# Hot electrons in a copper line: what changes the range of the density matrix?

**Student:** The question takes the conduction electrons of a copper line at an electron temperature $T$ of 10000 K. It asks how the decay length of their density matrix responds if we heat the electrons further, compress the metal, let it expand, or make the electrons heavier. What model do we use?

**Lecturer:** Uniform jellium with noninteracting electrons in equilibrium, of energy $\varepsilon=\hbar^2k^2/2m$. Assume the free-electron mass and a density $n$ of 8.5 × 10²² cm⁻³, counting both spins; all results below belong to this model. The Fermi wave number $k_F=(3\pi^2n)^{1/3}$ is 13.6 nm⁻¹, and the Fermi velocity is $v_F=\hbar k_F/m$. The Fermi temperature $T_F=\hbar^2k_F^2/2mk_B$ is 8.18 × 10⁴ K, so $\theta=T/T_F$ is 0.122.

For one spin direction, the density matrix between points a distance $r$ apart is

$$\rho_s(r)=\int\frac{d^3k}{(2\pi)^3}\,f\,e^{i\mathbf k\cdot\mathbf r}=\frac{1}{2\pi^2r}\int_0^\infty k\sin(kr)\,f\,dk,\qquad f=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1}.\tag{1}$$

The chemical potential $\mu$ is measured from the band bottom and fixed by $\rho_s(0)=n/2$:

$$n=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}F_{1/2}(\eta),\qquad F_\nu(\eta)=\frac{1}{\Gamma(\nu+1)}\int_0^\infty\frac{t^\nu\,dt}{e^{t-\eta}+1},\tag{2}$$

where $\eta=\mu/k_BT$.

## Predictions by reasoning

**Student:** Nothing scatters in this gas. Why should there be a decay length at all?

**Lecturer:** Equation (1) adds waves. A sharp Fermi edge leaves an oscillation of wave number $k_F$ at large $r$. Heat spreads the edge over a band $\Delta k\sim k_BT/\hbar v_F$, and the waves in that band fall out of step at $r\sim1/\Delta k$. For $\theta\ll1$ we therefore expect a length of the order of

$$\xi=\frac{\hbar v_F}{\pi k_BT}\propto\frac{n^{1/3}}{mT},\tag{3}$$

with the factor $\pi$ to be derived shortly. Doubling $T$ should halve the length. Heavier electrons are slower at the same $k_F$, so they should shorten it too.

**Student:** Compression brings the electrons closer together. Surely that shortens it as well?

**Lecturer:** It shortens the period $2\pi/k_F$. But $v_F$ grows, so the same energy window covers a narrower band of wave numbers, and the waves stay in step farther. A small relative gain in density should lengthen the decay by a third as much. Expansion should shorten it.

## The length from the poles

**Student:** Falling out of step could give a Gaussian or a power law. Why an exponential?

**Lecturer:** Because $f$ has simple poles. Since $f$ is even in $k$, equation (1) is $(4\pi^2ir)^{-1}\int_{-\infty}^{\infty}k\,e^{ikr}f\,dk$. For $r>0$, close the contour in the upper half plane on arcs passing between the poles. The arcs drop out as they grow, because $f$ decays near the real axis and $e^{ikr}$ decays away from it. The enclosed poles are $k_j$ and $-k_j^*$, with

$$k_j=\frac{\sqrt{2m\,[\mu+i(2j+1)\pi k_BT]}}{\hbar},\qquad j=0,1,2,\dots$$

and the root taken in the first quadrant. At each pole the integrand has residue $-(mk_BT/\hbar^2)e^{ikr}$, so

$$\rho_s(r)=-\frac{mk_BT}{\pi\hbar^2r}\sum_{j=0}^\infty e^{-r\,\mathrm{Im}\,k_j}\cos(r\,\mathrm{Re}\,k_j).\tag{4}$$

$\mathrm{Im}\,k_j$ increases with $j$, so the pole at $\varepsilon=\mu+i\pi k_BT$ controls large distances. The envelope there is proportional to $e^{-r/\ell}/r$, with

$$\frac1\ell=\mathrm{Im}\,k_0=\frac{\sqrt{m(W-\mu)}}{\hbar},\qquad W=\sqrt{\mu^2+(\pi k_BT)^2}.\tag{5}$$

**Student:** I see no $\xi$ in that.

**Lecturer:** For $\theta\ll1$, expand the root: $k_j\approx k_F+i(2j+1)/\xi$. The sum becomes geometric, $\sum_j e^{-(2j+1)r/\xi}=1/[2\sinh(r/\xi)]$, and $mk_BT/\hbar^2=k_F/\pi\xi$. Hence

$$\rho_s(r)\approx-\frac{k_F\cos(k_Fr)}{2\pi^2\,r\,\xi\sinh(r/\xi)}.\tag{6}$$

The expansion drops a phase of order $(2j+1)^2r/k_F\xi^2$. For $r<\xi$ the terms up to $2j+1\sim\xi/r$ matter, and for $r>\xi$ the first one dominates. Keeping that phase small therefore requires $1/k_F\ll r\ll k_F\xi^2$.

In our gas $\xi$ is 0.383 nm, while (2) and (5) give 0.387 nm for $\ell$. At $r=4\pi/k_F$, or 0.924 nm, the ratio $\rho_s(r)/\rho_s(0)$ is −0.00836 from (4) and −0.00828 from (6).

## The sizes of the responses

**Student:** To compress or expand the line I need to know how its density responds. Where does that come from?

**Lecturer:** From compiled values for copper. Take the electron number as fixed. The volume is set before the electrons are heated and is then held, and we work to first order in the strain.

A hydrostatic pressure $P$ gives a cubic crystal three equal normal strains $-P/(C_{11}+2C_{12})$. Thus $\delta n/n=P/B$ with $B=(C_{11}+2C_{12})/3$. The room-temperature values listed by Blaschke, 168.3 GPa for $C_{11}$ and 121.2 GPa for $C_{12}$, make $B$ equal to 136.9 GPa. A pressure of 2 GPa raises $n$ by 1.46%.

Warming the free lattice by $\Delta T_L$ gives $\delta n/n=-3\alpha_L\Delta T_L$. Kaye and Laby list a linear expansion coefficient $\alpha_L$ of 16.5 ppm/K at 293 K, which we take as constant. Warming by 200 K then lowers $n$ by 0.990%.

For the mass we assume an increase by a factor of 1.2. In each case we change one of $T$, $n$ and $m$, solve (2) again for $\mu$, and evaluate (5).

| Change | Predicted by (3) | Calculated from (5) | New $\ell$ (nm) |
|---|---|---|---|
| Electron temperature doubled | −50% | −48.6% | 0.1991 |
| Compression by 2 GPa | +0.485% | +0.464% | 0.3891 |
| Expansion on warming by 200 K | −0.331% | −0.317% | 0.3861 |
| Mass multiplied by 1.2 | −16.7% | −16.3% | 0.3243 |

The starting value is 0.3873 nm. Each response has the predicted sign and is smaller in magnitude than predicted.

**Student:** That seems backwards. Heating lowers $\mu$, so the electrons at the edge are slower. Shouldn't doubling $T$ cut the length by more than half?

**Lecturer:** That effect is present, and a larger one opposes it. Insert the Sommerfeld expansion $\mu\approx k_BT_F(1-\pi^2\theta^2/12)$ into (5):

$$\frac{\xi}{\ell}=1+\frac{\pi^2\theta^2}{24}-\frac{\pi^2\theta^2}{8}+O(\theta^4).$$

The positive correction is your falling $\mu$. The negative one comes from the square root, whose imaginary part grows less than linearly with $T$ at fixed $\mu$. Together they give $\ell\approx\xi(1+\pi^2\theta^2/12)$. Each of our changes moves $\xi$ and $\theta$ in opposite directions, so the bracket offsets part of the response.

## Can a sign reverse?

**Student:** Then in a hot enough gas the correction might win and reverse a sign.

**Lecturer:** Test that without expanding. At fixed $T$ and $m$, equation (5) gives $\partial\ln\ell/\partial\mu=1/2W$. Equation (2), with $F_{1/2}'=F_{-1/2}$, gives $\partial\mu/\partial\ln n=k_BT\,F_{1/2}/F_{-1/2}$. Their product is

$$q=\frac{\partial\ln\ell}{\partial\ln n}=\frac{k_BT}{2W}\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)}>0,$$

since every factor is positive. Next, (2) and (5) make $k_F\ell$ a function of $\theta$ alone, and $\theta\propto mT\,n^{-2/3}$. Define $s=-d\ln(k_F\ell)/d\ln\theta$. Then $q=(2s-1)/3$, and

$$d\ln\ell=q\,d\ln n-s\,(d\ln T+d\ln m),\qquad s=\frac{1+3q}{2}>\frac12.\tag{7}$$

At every positive temperature of this ideal gas, compression lengthens the decay, while heating or a larger mass shortens it. At 10000 K, $q$ is 0.319 and $s$ is 0.978, against the values $1/3$ and $1$ predicted by (3).

The decay length follows the estimate (3) in the degenerate gas, then falls more slowly as $\theta$ approaches and passes $1$, but never turns upward. The plot shows $k_F\ell$ and $k_F\xi=2/\pi\theta$ against $\theta$ on logarithmic axes, where their slopes are $-s$ and $-1$; the same curves hold for any density and mass. Our gas, at $\theta$ of 0.122, lies where the two still nearly coincide.

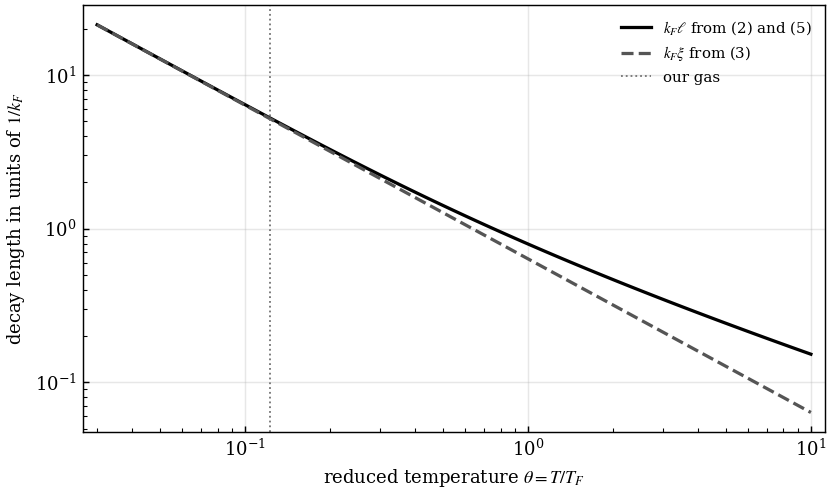

**Student:** So pressure can undo a little extra heating. How much does it take?

**Lecturer:** Set $d\ln\ell=0$ in (7) at fixed mass. To first order, a rise $\delta T$ in electron temperature is cancelled by

$$P=B\,\frac{s}{q}\,\frac{\delta T}{T}.$$

For a rise of 100 K, which by itself shortens $\ell$ by about 0.98%, the model needs 4.2 GPa.